An electron and its parent ion diffuse in a uniform medium (model values: relative permittivity 3, 300 K). They recombine on contact, taken at zero distance, and no other charges interfere. At the Onsager radius, $r_c=18.6$ nm, their attraction equals $kT$. A field $E$ makes late returns rarer and raises the direction-averaged escape probability from $P_0$ to $\bar P$. The simple formula is $\bar P/P_0=1+f/2$, with $f=eEr_c/kT$; the exact values come from the full solution of the diffusion problem.

**Problem.** Pairs start at separations $r$ between 5.0 and 18.6 nm, in random directions. Up to what field is the formula good to 5 % for all of them?

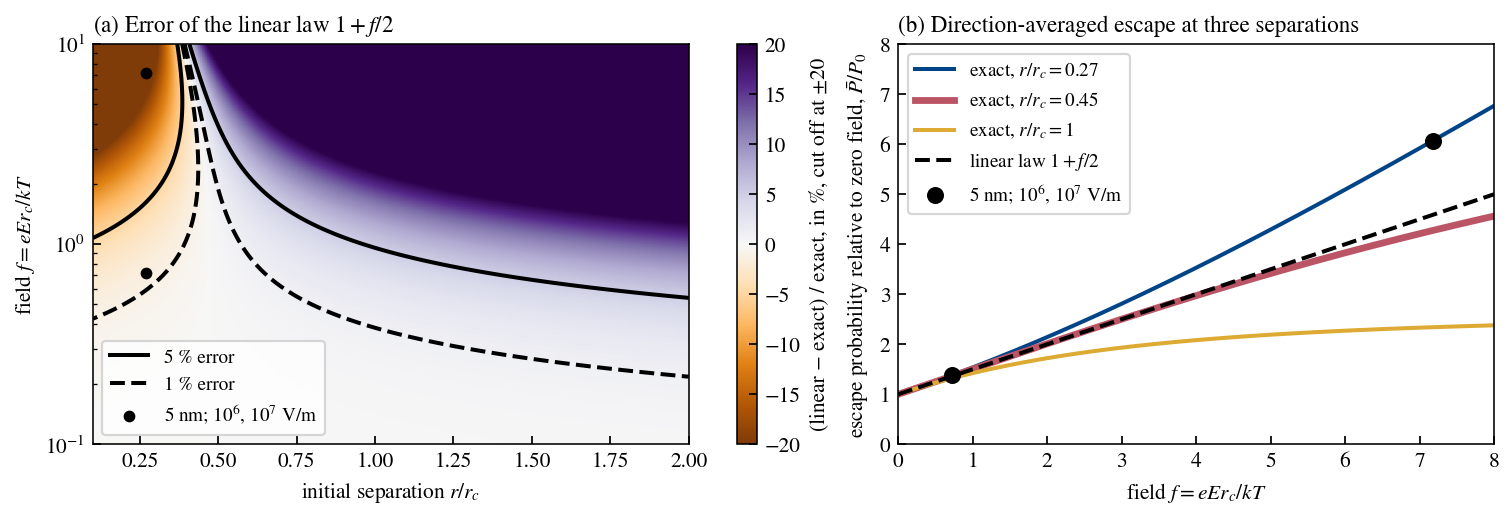

**1. Mark the range.** In panel (a), the pairs occupy the strip from $r/r_c=5.0/18.6=0.27$, where the black dots lie, to $1.00$.

**2. Find the lowest ceiling.** Go up from the bottom along each edge of the strip to the solid line. The right edge meets it first, at $f\approx0.95$. Between the edges the ceiling is higher, so the widest pairs set the limit.

**3. Convert.** With $kT/e=0.02585$ V,

$$E=\frac{0.95\times0.02585\ \text{V}}{18.6\times10^{-9}\ \text{m}}\approx1.3\times10^6\ \text{V/m}.$$

The formula is good from zero field up to here, where it already predicts a gain of nearly 50 %. A mixture of these pairs is safe too: the formula gives every pair the same ratio, and the mixture's exact ratio is a weighted average of theirs, so it stays within the same 5 %.

**4. Use the channel.** If all pairs started at one chosen separation, how far could the range stretch? The next term in the expansion is

$$\frac{f^2}{12}\left(1-\frac{2r}{r_c}\right),$$

which vanishes at $r=r_c/2$. That is where the pale channel stands at weak field. Higher terms bend it to the left as $f$ grows. Thread a vertical line between the two solid curves: it fits only near $r/r_c=0.4$, or 7.4 nm. There the 5 % range reaches the top of the map, $f=10$, about $1.4\times10^7$ V/m.